# Electric-field shift of the critical temperature of a liquid mixture

## Statement

A binary liquid of components A and B fills a plate capacitor whose electrodes are held at a fixed potential difference $V$. Let $\phi$ be the volume fraction of A, $\varepsilon(\phi)$ the relative permittivity, $d$ the electrode spacing and $E=V/d$. A prime denotes a derivative with respect to $\phi$. The phase equilibria follow from the free energy density

$$g(\phi)=f_{\rm mix}(\phi)-\tfrac12\,\varepsilon_0\,\varepsilon(\phi)\,E^2 \tag{1}$$

by the common-tangent construction. The coexisting phases lie side by side, with their interfaces parallel to the field, so that the composition varies perpendicular to the field.

For a symmetric regular solution with molecular volume $v$ and a permittivity quadratic in $\phi$, the critical composition stays at $\phi=1/2$ and the critical temperature shifts by

$$\boxed{\;\Delta T_c=\frac{v\,\varepsilon_0\,\varepsilon''\,E^2}{8k}\;} \tag{2}$$

where $k$ is the Boltzmann constant. A positive curvature $\varepsilon''$ raises the critical temperature and enlarges the two-phase region. A negative curvature lowers it. The values of $\varepsilon$ in the pure components do not enter except through the curvature.

For a smooth permittivity that is not quadratic, equation (2) with $\varepsilon''$ taken at $\phi=1/2$ gives the shift up to terms of order $E^4$.

## Premises and conventions

1. **Liquid.** The mixture is incompressible, and both kinds of molecule occupy the same volume $v$. The total volume $\Omega$ and the mean composition $\bar\phi$ are fixed. Gravity and interfacial free energy are left out.
2. **Mixing.** The free energy of mixing per volume is that of a symmetric regular solution with a temperature-independent interaction,
$$f_{\rm mix}=\frac{k}{v}\Big\{T\big[\phi\ln\phi+(1-\phi)\ln(1-\phi)\big]+2T_0\,\phi(1-\phi)\Big\},\qquad T_0>0. \tag{3}$$
3. **Dielectric.** The liquid is a linear, isotropic insulator without free charge. Its permittivity $\varepsilon(\phi)>0$ depends on the local composition and is taken as independent of temperature.
4. **Capacitor.** The electrodes are flat and parallel. No electric flux leaves through the side walls, so fringe fields are absent.
5. **Thermal contact.** The temperature $T$ is uniform and fixed.

The field strength $E$ means $V/d$ throughout. The local field is written $-\nabla\psi$, with $\psi$ the electrostatic potential. It is convenient to express the strength of the field as a temperature,

$$\theta=\frac{v\,\varepsilon_0E^2}{8k}, \tag{4}$$

so that equation (2) reads $\Delta T_c=\theta\,\varepsilon''$.

## Proof

### Step 1: the potential that is minimised at fixed voltage

When the electrode charge changes by $dQ$, the voltage source does the work $V\,dQ$ on the capacitor. For an isothermal change the second law requires $dF\le V\,dQ$, where $F$ is the Helmholtz free energy of the liquid with its field. Since $V$ is constant, $d(F-QV)\le0$. Equilibrium therefore minimises

$$G=F-QV .$$

At fixed temperature and composition, the work of building up the displacement $D=\varepsilon_0\varepsilon|\nabla\psi|$ in a linear dielectric is, per volume,

$$\int_0^{D}\frac{D_1}{\varepsilon_0\varepsilon}\,dD_1=\frac{D^2}{2\varepsilon_0\varepsilon}=\tfrac12\varepsilon_0\varepsilon|\nabla\psi|^2 .$$

Hence

$$F=\int_\Omega\Big[f_{\rm mix}+\tfrac12\varepsilon_0\varepsilon|\nabla\psi|^2\Big]d^3r .$$

To express $QV$ by the field, set $\psi=0$ on one electrode and $\psi=V$ on the other. With $\mathbf D=-\varepsilon_0\varepsilon\nabla\psi$, $\nabla\cdot\mathbf D=0$ and the outward normal $\mathbf n$ of the liquid,

$$\int_\Omega\varepsilon_0\varepsilon|\nabla\psi|^2d^3r=-\int_\Omega\nabla\cdot(\psi\mathbf D)\,d^3r=-\oint\psi\,\mathbf D\cdot\mathbf n\,dA=QV .$$

The last equality holds because the side walls carry no flux, the first electrode has $\psi=0$, and at the second one $-\mathbf D\cdot\mathbf n$ is the surface charge density. Therefore

$$G=\int_\Omega\Big[f_{\rm mix}(\phi)-\tfrac12\varepsilon_0\varepsilon(\phi)|\nabla\psi|^2\Big]d^3r . \tag{5}$$

The minus sign is the field energy, counted once positively, less the source term, which is twice as large.

### Step 2: the arrangement of lowest free energy

The local field in equation (5) depends on how the composition is distributed. Compare the true potential $\psi$ with the linear potential $\psi_0=Vz/d$, where $z$ is the distance from the electrode at zero potential. The difference $\chi=\psi_0-\psi$ vanishes on both electrodes. Because $\nabla\cdot(\varepsilon\nabla\psi)=0$ and no flux crosses the side walls,

$$\int_\Omega\varepsilon\,\nabla\psi\cdot\nabla\chi\,d^3r=\oint\chi\,\varepsilon\,\nabla\psi\cdot\mathbf n\,dA-\int_\Omega\chi\,\nabla\cdot(\varepsilon\nabla\psi)\,d^3r=0 .$$

Expanding $|\nabla\psi_0|^2=|\nabla\psi+\nabla\chi|^2$ then gives

$$\int_\Omega\varepsilon E^2\,d^3r=\int_\Omega\varepsilon|\nabla\psi|^2d^3r+\int_\Omega\varepsilon|\nabla\chi|^2d^3r\;\ge\;\int_\Omega\varepsilon|\nabla\psi|^2d^3r .$$

Inserted into equation (5), this yields a lower bound for every distribution of composition:

$$G\ge\int_\Omega g(\phi)\,d^3r\ge\Omega\,g_{\rm conv}(\bar\phi). \tag{6}$$

Here $g_{\rm conv}$ is the lower convex hull of $g$, the largest convex function that nowhere exceeds it. The second inequality is Jensen's inequality for $g_{\rm conv}$, together with $g\ge g_{\rm conv}$.

The bound is attained. If $\phi$ does not depend on $z$, the linear potential satisfies $\nabla\cdot(\varepsilon\nabla\psi_0)=0$, since $\varepsilon$ is constant along $z$. It also meets the conditions at the electrodes and side walls. Then $\psi=\psi_0$, and the local field is $E$ everywhere, even across an interface parallel to it. Two such phases with compositions at the ends of a common tangent, in the proportions of the lever rule, give $G=\Omega g_{\rm conv}(\bar\phi)$. Where $g$ coincides with its hull, a single homogeneous phase does so.

Thus the convex hull of $g$ determines the equilibrium, as stated with equation (1).

### Step 3: why the curvature decides

Adding a linear function $\alpha+\beta\phi$ to $g$ adds the same function to its convex hull. The compositions at which a common tangent touches are unchanged. A permittivity linear in $\phi$ therefore leaves the phase diagram as it was.

A quadratic permittivity with the pure-component values $\varepsilon_A=\varepsilon(1)$ and $\varepsilon_B=\varepsilon(0)$ has the form

$$\varepsilon(\phi)=\varepsilon_B+(\varepsilon_A-\varepsilon_B)\phi-\tfrac12\varepsilon''\,\phi(1-\phi), \tag{7}$$

because the last term vanishes at both ends and has the second derivative $\varepsilon''$. Its contribution to $g$ is

$$-\tfrac12\varepsilon_0E^2\Big[-\tfrac12\varepsilon''\phi(1-\phi)\Big]=\tfrac14\varepsilon_0\varepsilon''E^2\,\phi(1-\phi)=\frac{k}{v}\,2\theta\varepsilon''\,\phi(1-\phi).$$

This has the same form as the interaction term of equation (3). Collecting terms,

$$g=\frac{k}{v}\Big\{T\big[\phi\ln\phi+(1-\phi)\ln(1-\phi)\big]+2(T_0+\theta\varepsilon'')\phi(1-\phi)\Big\}+\text{linear terms}. \tag{8}$$

The field replaces $T_0$ by $T_0+\theta\varepsilon''$ and has no other effect on the compositions of the phases.

### Step 4: the critical point

Write $T_c=T_0+\theta\varepsilon''$ and assume $T_c>0$. Differentiating equation (8) twice gives

$$g''=\frac{k}{v}\left[\frac{T}{\phi(1-\phi)}-4T_c\right]. \tag{9}$$

Since $\phi(1-\phi)\le1/4$, equation (9) implies $g''\ge4k(T-T_c)/v$, with equality at $\phi=1/2$.

- For $T\ge T_c$ the function $g$ is convex, and the mixture is homogeneous at every composition.
- For $T<T_c$ the curvature is negative at $\phi=1/2$. There $g$ lies above its convex hull, and the mixture separates.

Hence $T_c$ is the critical temperature and $1/2$ the critical composition. At $E=0$ the critical temperature is $T_0$. The difference is $\Delta T_c=\theta\varepsilon''$, which is equation (2). $\blacksquare$

## Consequences and extensions

### Coexisting compositions

Apart from its linear terms, $g$ is symmetric about $\phi=1/2$, so the common tangent of the remaining part is horizontal. With $\phi_\pm=(1\pm m)/2$, a vanishing derivative of that part requires

$$T\ln\frac{1+m}{1-m}=2T_cm,\qquad\text{or}\qquad \frac{\operatorname{artanh}m}{m}=\frac{T_c}{T}. \tag{10}$$

The left side of the second form is $1+m^2/3+m^4/5+\dots$, which increases from 1 without bound as $m$ goes from 0 to 1. There is thus one positive solution when $T<T_c$. It gives the difference $m=\phi_+-\phi_-$ between the two phases. To leading order near the critical point, $m^2=3(T_c/T-1)$.

Consider a mixture of mean composition $1/2$ with $\varepsilon''>0$, held at the zero-field critical temperature $T=T_0$. Without the field it is homogeneous. With the field it has phases that differ by

$$m\simeq\sqrt{\frac{3\,\Delta T_c}{T_0}} . \tag{11}$$

By equation (2), this difference is proportional to $E$ at leading order.

### Permittivity that is not quadratic

Let $\varepsilon(\phi)$ be smooth on the whole range of composition. Setting $g''=0$ in equation (1) with equation (3) gives the spinodal temperature

$$T_s(\phi)=4\phi(1-\phi)\big[T_0+\theta\,\varepsilon''(\phi)\big].$$

A critical point requires $g''=0$ and $g'''=0$. Differentiating $g''(\phi,T_s(\phi))=0$ along the spinodal gives

$$g'''+\frac{\partial g''}{\partial T}\,\frac{dT_s}{d\phi}=0,\qquad \frac{\partial g''}{\partial T}=\frac{k}{v\,\phi(1-\phi)}>0 ,$$

so the critical point is a stationary point of $T_s$. Put $\phi=1/2+u$ and expand for small $u$ and $\theta$, with the derivatives of $\varepsilon$ taken at $\phi=1/2$:

$$T_s=(1-4u^2)\big[T_0+\theta(\varepsilon''+\varepsilon'''u+\dots)\big].$$

The stationary point that starts from $u=0$ at zero field lies at

$$u_c=\frac{\theta\,\varepsilon'''}{8T_0}+O(\theta^2). \tag{12}$$

Inserting it gives $T_c=T_0+\theta\varepsilon''+O(\theta^2)$. The shift of the critical composition affects the critical temperature in second order because $T_s$ is stationary there. Since $\theta\propto E^2$, the remainder is of order $E^4$.

### Composition varying along the field

Suppose instead that the composition varies along $z$. Then $D$ is uniform, whereas the local field is not. Let $\langle\cdot\rangle$ denote the average over the gap. From $V=(D/\varepsilon_0)\,d\,\langle1/\varepsilon\rangle$ and equation (5), the field contributes to $G/\Omega$ the amount

$$-\frac{\varepsilon_0E^2}{2\,\langle1/\varepsilon\rangle}.$$

For a small modulation $\phi=\phi_0+\eta(z)$ with $\langle\eta\rangle=0$, expansion to second order gives

$$\left\langle\frac1\varepsilon\right\rangle=\frac1\varepsilon\left[1+\left(\frac{\varepsilon'^2}{\varepsilon^2}-\frac{\varepsilon''}{2\varepsilon}\right)\langle\eta^2\rangle\right],$$

$$\frac{1}{\langle1/\varepsilon\rangle}=\varepsilon+\frac12\left(\varepsilon''-\frac{2\varepsilon'^2}{\varepsilon}\right)\langle\eta^2\rangle .$$

On the right, $\varepsilon$ and its derivatives are taken at $\phi_0$. A modulation across the field would give $\langle\varepsilon\rangle=\varepsilon+\varepsilon''\langle\eta^2\rangle/2$. Variation along the field therefore replaces $\varepsilon''$ by $\varepsilon''-2\varepsilon'^2/\varepsilon$. At $\phi_0=1/2$ the homogeneous liquid becomes unstable to such modulations at

$$T_\parallel=T_0+\theta\left(\varepsilon''-\frac{2\varepsilon'^2}{\varepsilon}\right). \tag{13}$$

This never exceeds $T_0+\theta\varepsilon''$. Equation (13) is a limit of stability against one class of modulations, whereas the critical temperature is given by equation (2).

## Numerical illustration: a model of acetonitrile–cyclohexane

Let A stand for acetonitrile and B for cyclohexane in a model mixture that obeys the premises above. The applied voltage is 1000 V across a gap of 0.1 mm. All material parameters in the following table are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| zero-field critical temperature $T_0$ | 350 K |
| molecular volume $v$, common to A and B | 0.13 nm³ |
| permittivity $\varepsilon_A$ | 36 |
| permittivity $\varepsilon_B$ | 2 |
| coefficient $b$ in $\varepsilon=\varepsilon_B+(\varepsilon_A-\varepsilon_B)\phi-b\,\phi(1-\phi)$ | 10 |

Comparison with equation (7) gives $\varepsilon''=2b=$ 20.0. The field is $E=V/d=$ 1.00 × 10⁷ V/m, and equation (4) gives $\theta=$ 0.00104 K. The critical temperature rises by

$$\Delta T_c=\theta\,\varepsilon''$$

which is **0.0208 K**.

At $T=T_0$ the field thus separates a mixture of mean composition $1/2$. Equation (11) gives a composition difference $m=$ 0.0134, so the two phases have volume fractions of A equal to 0.5067 and 0.4933.

The field lifts the coexistence curve, so that the line $T=T_0$, which only touches the zero-field curve at its top, cuts the raised curve at two compositions. Both curves follow from equation (10), with 1000 V and with no voltage across the gap of 0.1 mm, and with the material parameters of the table. Below each curve the mixture separates into two phases, whose compositions lie on the curve.

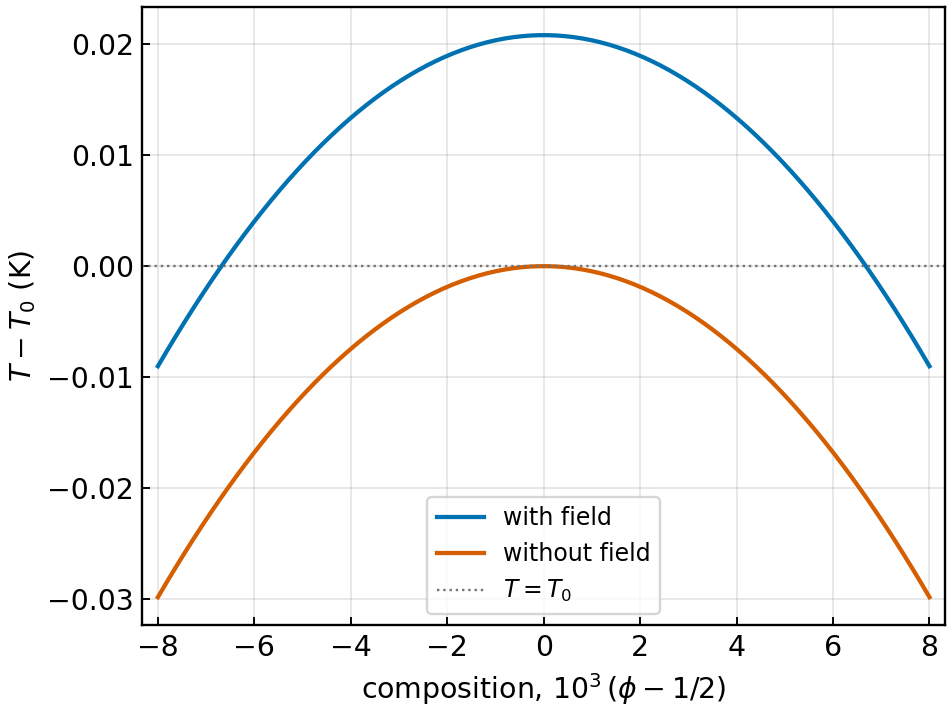

For comparison, at $\phi=1/2$ the model has $\varepsilon'=\varepsilon_A-\varepsilon_B=$ 34.0 and $\varepsilon=(\varepsilon_A+\varepsilon_B)/2-b/4=$ 16.5. Equation (13) then gives $T_\parallel-T_0=$ −0.125 K. In this model the field promotes separation into phases side by side, while it stabilises the homogeneous liquid against layering along the field.